Question: How much resist can one diffusing acid deprotect?

I am modelling the post-exposure bake of a chemically amplified resist whose anion is bound to the polymer. In my model the acid diffuses with Dt = 2 nm² over the whole bake, and it deprotects every protected site that comes within a = 0.5 nm of it. I would like to know the mean volume that one acid deprotects, and from that a limit on the number of sites it can convert.

I have tried two things. A sphere whose radius is the root-mean-square displacement, √(6Dt) = 3.46 nm, has a volume of 174 nm³, but this does not contain a at all. A tube of cross-section πa² along the path does contain a, but its length keeps growing when I cut the path into shorter time steps. What is the right volume, how is it derived, and in what sense does it limit the catalytic yield?

Answer

For free Brownian motion the mean volume swept in a time t, with each point counted once, is

V(t) = 4πa³/3 + 8a²√(πDt) + 4πDat.

With ρ protected sites per unit volume, the mean number of sites converted by one acid is at most ρV. Problems 1 to 5 derive the formula, Problems 6 and 7 interpret it and compare it with your two estimates, Problems 8 to 10 turn it into limits on the yield, and Problem 11 puts in your numbers.

The premises are these.

(A) The acid is a point that starts at the origin at time zero and performs Brownian motion in an unbounded, uniform, three-dimensional medium, with no force acting on it. Its position is X(t). The diffusion coefficient D is constant and is defined so that each Cartesian component of X has variance 2Dt, which makes ⟨X²⟩ = 6Dt. Angle brackets denote the average over paths.

(B) The reaction does not consume the acid, delay it or change its motion.

(C) The sites are fixed points. A site is deprotected at the first moment at which its distance from the acid is a or less.

(D) The sites have a uniform mean number density ρ, and their positions are statistically independent of the path.

The complementary error function is erfc z = (2/√π) ∫ exp(−w²) dw, with w running from z to ∞, and erf z = 1 − erfc z.

Problem 1. From a volume to a probability

Express the mean swept volume through the probability that a Brownian walker reaches a fixed ball.

Solution. For a given path, let χ(x) be 1 if the point x has been within a of the acid at some time between 0 and t, and 0 otherwise. The volume swept by this path is ∫ χ(x) d³x. A point that is visited many times still has χ = 1, so it is counted once.

Since χ is not negative, the average over paths and the integral over space can be interchanged (Tonelli's theorem). The average of χ(x) is the probability that the point x has been reached.

Now shift the origin to x. The event becomes this: a walker that starts at a distance r = |x| from the origin touches the ball of radius a about the origin by time t. Brownian motion is isotropic, so the probability does not depend on the direction of x. Call it P(r, t). For r ≤ a the walker starts in the ball, and P = 1. With the abbreviation v = 4πa³/3,

V(t) = v + ∫ 4πr² P(r, t) dr, r from a to ∞.   (1)

The shape of the swept region has dropped out, and the task is to find one function of r and t.

Problem 2. How far does one coordinate get?

Let ξ(t) be the component of the displacement along a fixed direction, and M(t) the largest value it has taken up to time t. Find the probability that M reaches a level b > 0, and the mean of M. Use the first to bound P.

Solution. A path that reaches b is afterwards as likely to end above b as below it, because its further motion is symmetric and independent of its past. This is the reflection principle. Every path that ends above b has passed through b, since paths are continuous. The probability of reaching b is therefore twice the probability of ending above b. As ξ(t) is Gaussian with variance 2Dt,

Prob(M ≥ b) = erfc[b/(2√(Dt))].   (2)

The mean of a non-negative random variable is the integral of the probability that it exceeds b, taken over b from 0 to ∞. We need the integral of erfc, and in Problem 5 its first moment. Integrate both by parts, using d(erfc z)/dz = −(2/√π) exp(−z²). The boundary terms vanish, and with z running from 0 to ∞,

I₀ = ∫ erfc z dz = (2/√π) ∫ z exp(−z²) dz = 1/√π,

I₁ = ∫ z erfc z dz = (1/√π) ∫ z² exp(−z²) dz = 1/4.

Substituting b = 2√(Dt) z gives

⟨M⟩ = 2√(Dt) I₀ = 2√(Dt/π).   (3)

A walker that starts at r > a cannot touch the ball without advancing at least r − a along the direction from its starting point to the centre. By (2),

P(r, t) ≤ erfc[(r − a)/(2√(Dt))].   (4)

Problem 3. An equation for the hitting probability

Show that P obeys the diffusion equation outside the ball, and find its initial and boundary conditions.

Solution. Let the walker start at a point y with |y| = r > a. Split a time t + ε into a short first step of duration ε, with displacement Δ, and a remainder t. After the first step the walker starts afresh from y + Δ (the Markov property). The probability of a touch during the remainder is thus ⟨P(|y + Δ|, t)⟩, averaged over Δ.

This differs from P(r, t + ε) by the probability of touching during the first step and not afterwards. That probability is at most P(r, ε), which by (4) vanishes faster than any power of ε at fixed r > a.

Expand in Δ. Its components have mean zero and variance 2Dε and are uncorrelated, and its odd moments vanish. The first-order term drops out, and the second-order term is half of 2Dε times the Laplacian:

P(r, t + ε) = P(r, t) + Dε ∇²P + O(ε²).

Subtract P(r, t), divide by ε and let ε go to zero. For a spherically symmetric function this gives

∂P/∂t = D (1/r²) ∂/∂r (r² ∂P/∂r) = (D/r) ∂²(rP)/∂r².   (5)

A walker that starts on the surface has already touched the ball, and P joins this value continuously because a smooth surface is regular for Brownian motion (Poincaré's cone condition). The other two conditions follow from (4):

P(a, t) = 1,   P(r, 0) = 0 for r > a,   rP → 0 as r → ∞.   (6)

Problem 4. The hitting probability

Solve (5) with the conditions (6).

Solution. Put u = rP. Then (5) becomes the one-dimensional diffusion equation ∂u/∂t = D ∂²u/∂r² on the half-line r > a, with u = a at r = a and u = 0 at t = 0.

Try the function met in Problem 2. With z = (r − a)/(2√(Dt)) we have ∂z/∂t = −z/(2t) and ∂z/∂r = 1/(2√(Dt)), so

∂(erfc z)/∂t = z exp(−z²)/(√π t),

∂²(erfc z)/∂r² = z exp(−z²)/(√π Dt).

The first is D times the second, so erfc z solves the equation. It equals 1 at r = a, and it tends to zero as t → 0 at any r > a. Hence u = a erfc z meets all the conditions. By (4), the function we seek is bounded over any finite time interval, and the bounded solution of this half-line problem is unique. Therefore

P(r, t) = (a/r) erfc[(r − a)/(2√(Dt))] for r ≥ a.   (7)

This is the one-dimensional probability (2) for covering the gap r − a, multiplied by a/r. As t → ∞ the argument z tends to 0, so erfc z tends to 1 and P tends to a/r. A site at a distance r > a from the starting point thus escapes with probability 1 − a/r even in a bake of unlimited length.

Problem 5. The mean swept volume

Carry out the integral (1).

Solution. Write ℓ = 2√(Dt) and substitute r = a + ℓz, so that dr = ℓ dz. One power of r cancels against the factor a/r in (7), and with z running from 0 to ∞,

V − v = 4πa ∫ (a + ℓz) erfc z · ℓ dz = 4πa²ℓ I₀ + 4πaℓ² I₁.

With the integrals of Problem 2, the two terms are

4πa² · 2√(Dt) · (1/√π) = 8a²√(πDt),

4πa · 4Dt · (1/4) = 4πDat.

Adding the initial ball gives the result:

V(t) = 4πa³/3 + 8a²√(πDt) + 4πDat.   (8)

No expansion in t or in a was made, so under premises (A) to (C) equation (8) holds for every t ≥ 0. The diffusion coefficient and the time enter through the product Dt, so a single value of Dt and the radius a fix the volume.

Problem 6. The sweeping rate and the three terms

Find the rate k(t) = dV/dt from the gradient of P at the surface of the ball, and compare it with (8). Interpret the three terms and find where the last overtakes the second.

Solution. Differentiate (1) with respect to time and insert the first form of (5). The integrand becomes 4πD ∂/∂r (r² ∂P/∂r), a total derivative. By (7) the contribution from infinity vanishes, which leaves −4πa²D times the gradient at r = a. That gradient is

∂P/∂r = −1/a − 1/√(πDt) at r = a,

where the first part comes from the factor a/r and the second from the complementary error function. Hence

k(t) = 4πDa + 4a²√(πD/t).   (9)

Differentiating (8) directly gives the same expression. The rate falls with time and approaches the constant 4πDa.

The first term of (8) is the ball that the acid covers at the moment it appears.

The second term can be written as 4πa² × 2√(Dt/π). By (3), this is the surface area of that ball times the mean of the farthest advance of the acid along any one direction. It is the volume obtained by pushing each surface element outward, as though it were flat, by the greatest excursion along its own normal.

The third term is the limiting rate 4πDa multiplied by the time. It is proportional to the radius a and not to the cross-section πa².

The ratio of the third term to the second is √(πDt)/(2a). The two are equal at

Dt = 4a²/π,   (10)

and the linear term is the larger beyond this point.

Problem 7. The sphere and the tube

Compare (8) with the two estimates in the question.

Solution. The sphere of radius R = √(6Dt) has the volume (4π/3)(6Dt)^(3/2), which grows as t^(3/2), whereas V grows as t at long times. For Dt ≫ a² their ratio tends to

4πDat / [(4π/3)(6Dt)^(3/2)] = a/(2R).

The ratio goes to zero as the bake proceeds. The radius R measures how far the acid travels, but the acid leaves most of that sphere untouched once R ≫ a.

For the tube, sample the path at intervals ε and join the samples by straight segments. Each step has a Gaussian distribution, and its mean length, with r running from 0 to ∞, is

⟨|Δ|⟩ = ∫ r · 4πr² (4πDε)^(−3/2) exp[−r²/(4Dε)] dr = 4√(Dε/π).

There are t/ε steps, so the mean tube volume is

πa² · (t/ε) · 4√(Dε/π) = 4a²t √(πD/ε).

This diverges as ε → 0, which is the growth you found. Since (8) is finite, the divergence comes from counting the same points repeatedly: the tube adds a volume for every segment, whether or not the acid has been there before.

The tube volume equals the linear term 4πDat for the particular choice ε = a²/(πD), at which the mean step length is 4a/π. At long times the acid therefore gains new volume as fast as a tube made of steps comparable with the reaction radius, with no overlaps subtracted.

Problem 8. The upper limit on the catalytic yield

Define the yield Y as the mean number of sites deprotected by one acid. Find Y under premises (A) to (D). Then replace (C) by a weaker rule: a protected site reacts at a finite rate κ while it is within a of the acid, and does not react otherwise. Show that the earlier value is an upper limit.

Solution. Fix the path. By (D), the mean number of sites in the region it sweeps is ρ times the volume of that region. Averaging over paths gives Y = ρV for instant reaction.

Under the weaker rule the paths are the same, by (B). A site that reacts must have been within a of the acid, so for each path the sites that react are a subset of the sites swept. Taking the mean,

Y ≤ ρV(t).   (11)

The argument uses no property of the reaction other than its range and (B). It therefore also covers an acid that is deactivated during the bake, and an acid that finds some sites already converted by others. The limit applies to the mean, since V is an average over paths.

The finite rate supplies a second limit. For a given path, let T(x) be the total time that the acid spends within a of the point x. A site at x reacts with probability 1 − exp(−κT), so

Y = ρ ∫ ⟨1 − exp[−κT(x)]⟩ d³x.

At each instant the points within range of the acid fill the volume v, so ∫ T(x) d³x = vt for every path. Since 1 − exp(−κT) ≤ κT, the yield cannot exceed ρκvt. Together with (11),

Y ≤ ρ min(V, κvt).   (12)

A necessary condition for the yield to reach ρV is thus κt ≥ V/v.

The limit (11) is approached as κ → ∞. A point that comes closer than a to the continuous path has T > 0, so its reaction probability rises to 1 in this limit. These points include all those swept with any smaller radius, and (8) is continuous in a, so their mean volume is V. By monotone convergence Y tends to ρV, and no smaller limit holds for all κ.

Problem 9. An acid with a finite lifetime

Return to instant reaction, but let the acid be deactivated at a constant rate 1/τ, independently of its path. Find the mean volume U that it sweeps during a bake of duration t.

Solution. The initial ball is swept at once. In a later interval dt′ an active acid gains the mean volume k(t′) dt′, and the probability that it is still active is exp(−t′/τ). Lifetime and path are independent, so the two factors multiply:

U = v + ∫ k(t′) exp(−t′/τ) dt′, t′ from 0 to t.

The constant part of (9) contributes 4πDaτ [1 − exp(−t/τ)]. In the other part substitute t′ = τw², which turns ∫ exp(−t′/τ) dt′/√t′ into √(πτ) erf √(t/τ). Multiplying by 4a²√(πD) and collecting the terms,

U = 4πa³/3 + 4πa²√(Dτ) erf √(t/τ) + 4πDaτ [1 − exp(−t/τ)].   (13)

The weight exp(−t′/τ) is below 1 for t′ > 0, so U < V for any t > 0, and U tends to V as τ → ∞. For a bake much longer than the lifetime, U saturates at

4πa³/3 + 4πa²√(Dτ) + 4πDaτ.

The subset argument of Problem 8 applies to the shortened path as well. For an acid with this lifetime, Y ≤ ρU at any reaction rate.

Problem 10. Many acids

Let acids be created at time zero at independent random positions, forming a Poisson distribution of uniform density n, and let them move independently with no loss. Find the mean deprotected fraction f and the yield per acid for instant reaction.

Solution. Surround a given site by a large volume Ω. An acid placed at random in Ω reaches the site with probability p = (1/Ω) ∫ P d³x, the integral being taken over Ω. By (1), pΩ tends to V as Ω grows to fill space.

The number N of acids in Ω has a Poisson distribution with mean nΩ. The site stays protected if all N of them miss it, which has the probability

Σ exp(−nΩ) (nΩ)^N (1 − p)^N / N! = exp(−npΩ),

where the sum runs over N from 0 to ∞. In the limit of large Ω,

f = 1 − exp(−nV).   (14)

There are ρf converted sites and n acids per unit volume, so the yield per acid is

Y = ρ [1 − exp(−nV)]/n.   (15)

Because 1 − exp(−nV) ≤ nV, this obeys (11), and it tends to ρV as nV → 0. The shortfall arises where swept regions overlap, since a site can be converted once.

A finite reaction rate or a loss of acid can lower f but cannot raise it. Solving (14) for n shows that a required fraction f needs an acid density

n ≥ −ln(1 − f)/V.   (16)

Problem 11. The bound-anion resist

Take a = 0.5 nm and Dt = 2 nm². In this model the binding of the anion is represented by the given value of Dt, and the anion exerts no force on the acid, as premise (A) requires. The further parameters below are assumed, and the results are those of the model.

(a) Find the mean swept volume and the share of each term.

(b) Find the limit on the yield for an assumed site density ρ = 2 nm⁻³.

(c) Find the effect of each of the following, taken separately: a lifetime with an assumed ratio t/τ = 1, a finite reaction rate with an assumed κt = 10, and an assumed acid density n = 0.05 nm⁻³.

(d) Find the least Dt that allows a yield of 100 sites per acid, and the least acid density that allows a deprotected fraction of 0.8 at the original Dt.

Solution. (a) The three terms of (8) are

initial ball: 4πa³/3 = 0.524 nm³, or 2.9 % of the total,

square-root term: 8a²√(πDt) = 5.01 nm³, or 27.7 %,

linear term: 4πDat = 12.57 nm³, or 69.4 %.

Their sum is

V = 18.1 nm³.

The crossover (10) lies at Dt = 0.318 nm². Your value is beyond it, so the linear term is the largest, but keeping that term alone would miss 30.6 % of the volume.

Your sphere of 174 nm³ is 9.62 times too large, and (7) shows why. A site 1 nm from the starting point is reached with probability 0.401, a site at 2 nm with probability 0.113, and a site on the surface of your sphere, at 3.46 nm, with probability 0.0200.

The plot below shows V, its three terms and the volume of the sphere of radius √(6Dt) against Dt on logarithmic axes, with a held at 0.5 nm. The linear term overtakes the square-root term at Dt = 0.318 nm², but at your value of 2 nm² it still lies visibly below V. The sphere is smaller than V at the shortest times, but it grows as t^(3/2) and overestimates V by an ever larger factor in long bakes.

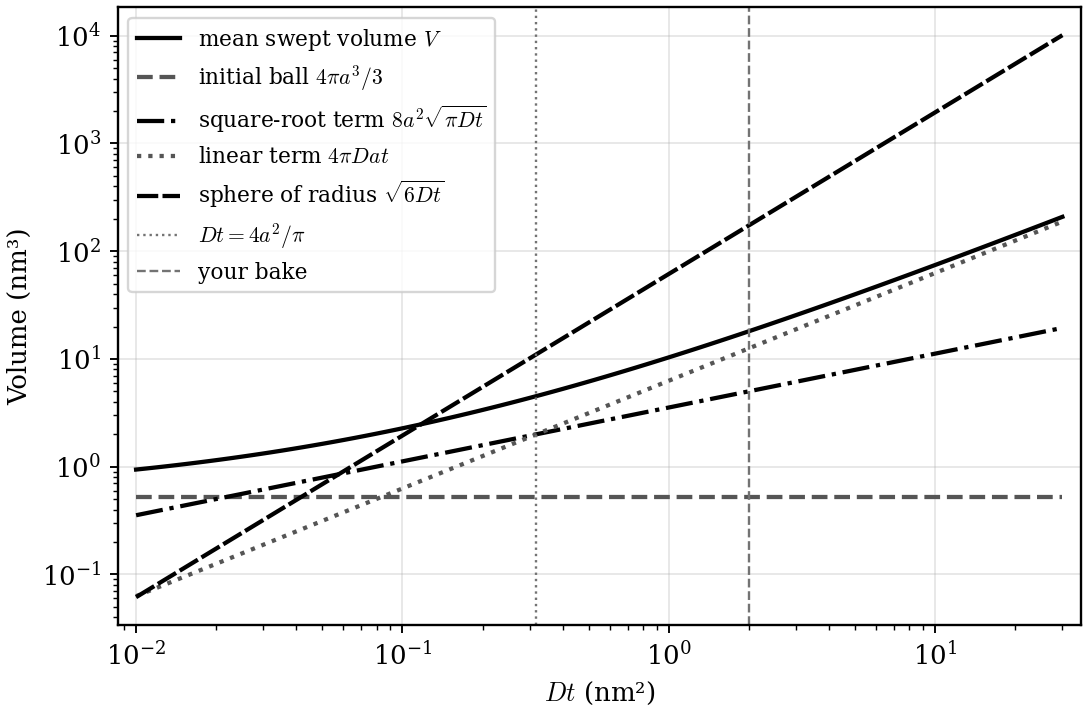

(b) By (11),

Y ≤ ρV = 36.2 sites per acid.

An isolated acid that reacts instantly and survives the whole bake attains this mean value.

(c) With the finite lifetime, Dτ = 2 nm². Equation (13) gives U = 12.2 nm³, and the limit falls to ρU = 24.4 sites per acid.

With the finite rate, κvt = 5.24 nm³. This is smaller than V, so it is the limit that applies in (12), and Y ≤ 10.5. The two limits in (12) change places at κt = V/v = 34.6.

With many acids, nV = 0.905. By (14) the deprotected fraction is 0.596, and by (15) the yield is 23.8 sites per acid. Overlap of the swept regions thus removes 34.2 % of the yield of an isolated acid.

(d) By (11), a yield Y needs a swept volume of at least Y/ρ, here 50 nm³. Put s = √(Dt) in (8), set V = Y/ρ and divide by 4πa:

s² + (2a/√π) s + a²/3 − Y/(4πaρ) = 0.

For Y/ρ > v the constant term is negative, so there is one positive root,

s = −a/√π + √[a²/π − a²/3 + Y/(4πaρ)].

This gives s = 2.54 nm. Since V increases with Dt, the required yield needs Dt ≥ 6.44 nm², and the root-mean-square displacement grows from 3.46 nm to at least 6.22 nm. At the original Dt, equation (16) shows that a deprotected fraction of 0.8 needs n ≥ 0.0889 nm⁻³.

At a = 0.5 nm and Dt = 2 nm², one acid therefore sweeps a mean volume of 18.1 nm³. At the assumed site density its mean yield is at most 36.2 sites, and no increase in the reaction rate can bring it to 100.